# Pairing energy and Fermi level from spin counts

Dear Marta,

Three spin densities and one Fermi-level position are enough to fix the pairing energy, the density and the one-electron level of the valence-alternation centres in a model film of amorphous GeTe, with one reading left over as a check. The values below are made for this exercise and rounded as data are.

| Quantity | Temperature | Reading |
|---|---|---|
| spin density $n_1$ | 200 K | 1.04 × 10¹⁸ cm$^{-3}$ |
| spin density $n_3$ | 300 K | 2.58 × 10¹⁸ cm$^{-3}$ |
| spin density $n_2$ | 400 K | 3.80 × 10¹⁸ cm$^{-3}$ |
| Fermi level $E_F$ above the valence-band edge | 400 K | 0.35 eV |

Each spin density has an independent relative standard error $s$ of 3 %, rounding included. All three also share one relative scale error $s_c$ of 10 %, from the spin standard. The Fermi level has an independent standard error of 0.01 eV. Temperatures are taken as exact.

**The problem.** Find the pairing energy $|U|$, the total density $N$ of centres and the level $E_0$, each with its standard error. Use $n_1$, $n_2$ and $E_F$ for the inference, and keep $n_3$ for the check.

## The model

Each centre has three charge states. D$^+$ holds no electron in the defect orbital, D$^0$ holds one and D$^-$ holds two. Energies are counted from the valence-band edge, and each charge state has its own relaxed atomic positions. Relative to D$^+$, the energies are

$$E(\mathrm D^+)=0,\qquad E(\mathrm D^0)=E_0,\qquad E(\mathrm D^-)=2E_0-|U| .$$

The first electron thus costs $E_0$ and the second costs $E_0-|U|$. Turning two D$^0$ into a D$^+$ and a D$^-$ releases $|U|$.

The premises are these:

- The centres are independent, identical and in thermal equilibrium at each temperature.
- $E_0$, $|U|$ and $N$ do not depend on temperature.
- D$^0$ has two spin states, the other two charge states have one state each, and there are no further degeneracies.
- The densities of D$^+$ and D$^-$ are equal. I relax this premise near the end.
- The spin signal comes from D$^0$ alone.

The grand-canonical weights of D$^+$, D$^0$ and D$^-$ are then

$$1,\qquad 2\,e^{-(E_0-E_F)/kT},\qquad e^{-(2E_0-|U|-2E_F)/kT}.$$

Equal densities of D$^+$ and D$^-$ require the last exponent to vanish:

$$E_F=E_0-\frac{|U|}{2}.$$

The Fermi level lies midway between the costs of the first and the second electron, at every temperature. Inserting it gives D$^0$ the weight $2e^{-x}$, with $x=|U|/(2kT)$, while the two charged states have weight 1 each. The paramagnetic fraction is therefore

$$f=\frac{2e^{-x}}{2+2e^{-x}}=\frac{1}{1+e^{x}},\qquad n=Nf .$$

The factor 2 from spin cancels the 2 from the two charged states.

## Solving for the parameters

I write $x_i$ and $f_i$ for the values at $T_i$. Since $T_2=2T_1$, we have $x_1=2x_2$. Put $z=e^{x_2}$. The density $N$ drops out of the ratio

$$r=\frac{n_2}{n_1}=\frac{1+z^2}{1+z},$$

which is the quadratic equation $z^2-rz+1-r=0$. For $r>1$ the product of its roots, $1-r$, is negative, so there is one positive root:

$$z=\frac{r+\sqrt{r^2+4(r-1)}}{2}.$$

At $z=1$ the quadratic has the value $2(1-r)<0$, so the positive root exceeds 1 and $|U|$ comes out positive. The three parameters follow in order:

$$|U|=2kT_2\ln z,\qquad N=n_2(1+z),\qquad E_0=E_F+\frac{|U|}{2}.$$

The readings give $r$ = 3.65 and $z$ = 4.27. Hence

- $|U|$ = 0.100 eV,
- $N$ = 2.00 × 10¹⁹ cm$^{-3}$,
- $E_0$ = 0.400 eV.

At 400 K the fraction of centres that carry a spin is 19.0 %. At 200 K it is 5.19 %.

**A trap in the Arrhenius plot.** Suppose you drew a straight line through $\ln n$ against $1/T$ and read its slope as $-|U|/(2k)$. With two points at $T_2=2T_1$ this gives

$$|U|_{\rm line}=2kT_2\ln r .$$

For $z>1$ we have $1+z^2<z+z^2$, hence $r<z$, and the line gives too small a value. Here it gives 0.089 eV. The shortfall is more than three times the standard error of $|U|$ found below. Its cause is the 1 in the denominator of $f$: the supply of centres is finite, so the spin density rises more slowly than $e^{-x}$.

The plot below shows the ratio $n_2/n_1$ as a function of $|U|$, for the full model and for the straight Arrhenius line, with the temperatures held at 200 K and 400 K. For every positive $|U|$ the straight line gives the larger ratio, so it reaches the measured value at a smaller pairing energy, 0.089 eV instead of 0.100 eV.

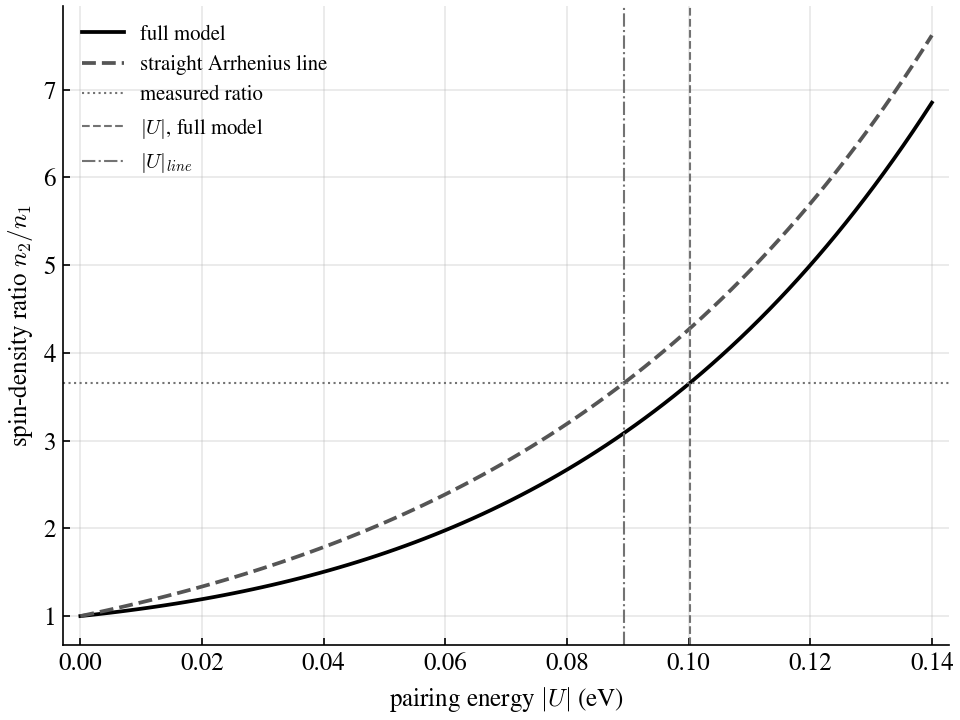

## How the errors carry through

Write the relative error of reading $n_i$ as $\varepsilon_i+c$. The $\varepsilon_i$ are independent with standard deviation $s$, and the common scale error $c$ has standard deviation $s_c$. All propagation here is to first order in the errors.

**Pairing energy.** From $\ln r=\ln(1+e^{2x_2})-\ln(1+e^{x_2})$,

$$\frac{d\ln r}{dx_2}=2(1-f_1)-(1-f_2)=1-2f_1+f_2\equiv G .$$

Because $f_1<1/2$, $G$ is positive. The scale error cancels in $r$, which leaves

$$\delta x_2=\frac{\varepsilon_2-\varepsilon_1}{G},\qquad \sigma_U=2kT_2\,\frac{\sqrt2\,s}{G}.$$

With $G$ = 1.09 this is $\sigma_U$ = 0.0027 eV. As a check on the linear step, I moved $\ln r$ up and down by its standard deviation $\sqrt2\,s$ and solved the quadratic again. Half the spread of the two results is 0.0027 eV.

**Density of centres.** From $\ln N=\ln n_2+\ln(1+e^{x_2})$,

$$\delta\ln N=c+\varepsilon_2+(1-f_2)\,\delta x_2=c+(1+q)\,\varepsilon_2-q\,\varepsilon_1,\qquad q=\frac{1-f_2}{G}.$$

The relative standard error is therefore

$$\frac{\sigma_N}{N}=\sqrt{s_c^2+s^2\left[(1+q)^2+q^2\right]} .$$

It amounts to 12 %. The part from the independent errors is 5.7 %, which is smaller than the scale error. A better spin standard would thus sharpen $N$ but leave $\sigma_U$ as it is.

The errors of $|U|$ and $N$ are linked, since both contain $\varepsilon_2-\varepsilon_1$. Their correlation coefficient is

$$\rho=\frac{s^2(1+2q)/G}{(\sqrt2\,s/G)\,(\sigma_N/N)}=\frac{s\,(1+2q)}{\sqrt2\,\sigma_N/N},$$

here 0.46. If you compute a spin density at another temperature from the fitted pair, this correlation has to be carried along.

**One-electron level.** The error of $E_F$ is independent of the spin errors, so

$$\sigma_{E_0}=\sqrt{\sigma_{E_F}^2+\sigma_U^2/4},$$

which is 0.010 eV. The Fermi-level reading supplies the larger of the two terms.

## The reading kept back

At $T_3$ the exponent is $x_3=(T_2/T_3)\,x_2=\tfrac43x_2$, and the model predicts

$$n_3^{\rm pred}=n_2\,\frac{1+z}{1+z^{4/3}},$$

or 2.53 × 10¹⁸ cm$^{-3}$. Its relative error is

$$\delta\ln n_3^{\rm pred}=c+(1-b)\,\varepsilon_2+b\,\varepsilon_1,\qquad b=\frac{\tfrac43(1-f_3)-(1-f_2)}{G}.$$

The reading contains the same $c$, so the scale error cancels in the comparison. The standard deviation of $\ln(n_3/n_3^{\rm pred})$ is

$$s\sqrt{1+(1-b)^2+b^2},$$

or 0.037. The actual difference is 0.021, within one standard deviation. The third reading is consistent with the model at this level.

## How firmly the Fermi level is pinned

Suppose now that other fixed charges in the film make the D$^+$ and D$^-$ densities unequal. Let

$$m=\frac{N_--N_+}{N},\qquad E_F=E_0-\frac{|U|}{2}+\delta,\qquad d=\frac{\delta}{kT}.$$

After division by a common factor, the weights of D$^+$, D$^0$ and D$^-$ are $e^{-d}$, $2e^{-x}$ and $e^{d}$. Hence

$$m=\frac{\sinh d}{\cosh d+e^{-x}},\qquad f=\frac{e^{-x}}{\cosh d+e^{-x}} .$$

To first order in $m$ the Fermi level moves by

$$\delta=kT\,m\,(1+e^{-x}).$$

For an assumed imbalance $m$ of 5 % at 400 K, the shift is 2.1 meV, smaller than the standard error of the Fermi-level reading. A positive $m$ raises $E_F$, so the inferred level becomes $E_0=E_F+|U|/2-\delta$.

The spin density is even in $d$ and changes only in second order:

$$\delta\ln f=-\frac{d^2}{2(1+e^{-x})}=-\frac{m^2}{2}\,(1+e^{-x}).$$

If $m$ is the same at both temperatures, $\ln r$ changes by $-\tfrac12m^2(e^{-x_2}-e^{-x_1})$. The size of this change is 2.2 × 10⁻⁴, against a standard deviation of 0.042 for $\ln r$ from the independent errors. The assumed imbalance therefore shifts $|U|$ by less than its standard error.

## Answer

| Parameter | Value | Standard error |
|---|---|---|
| $\lvert U\rvert$ | 0.100 eV | 0.003 eV |
| $N$ | 2.00 × 10¹⁹ cm$^{-3}$ | 2.3 × 10¹⁸ cm$^{-3}$ |
| $E_0$ | 0.400 eV | 0.010 eV |

These are parameters of the model film, inferred under the premises listed above with equal D$^+$ and D$^-$ densities.

Yours,
Jonas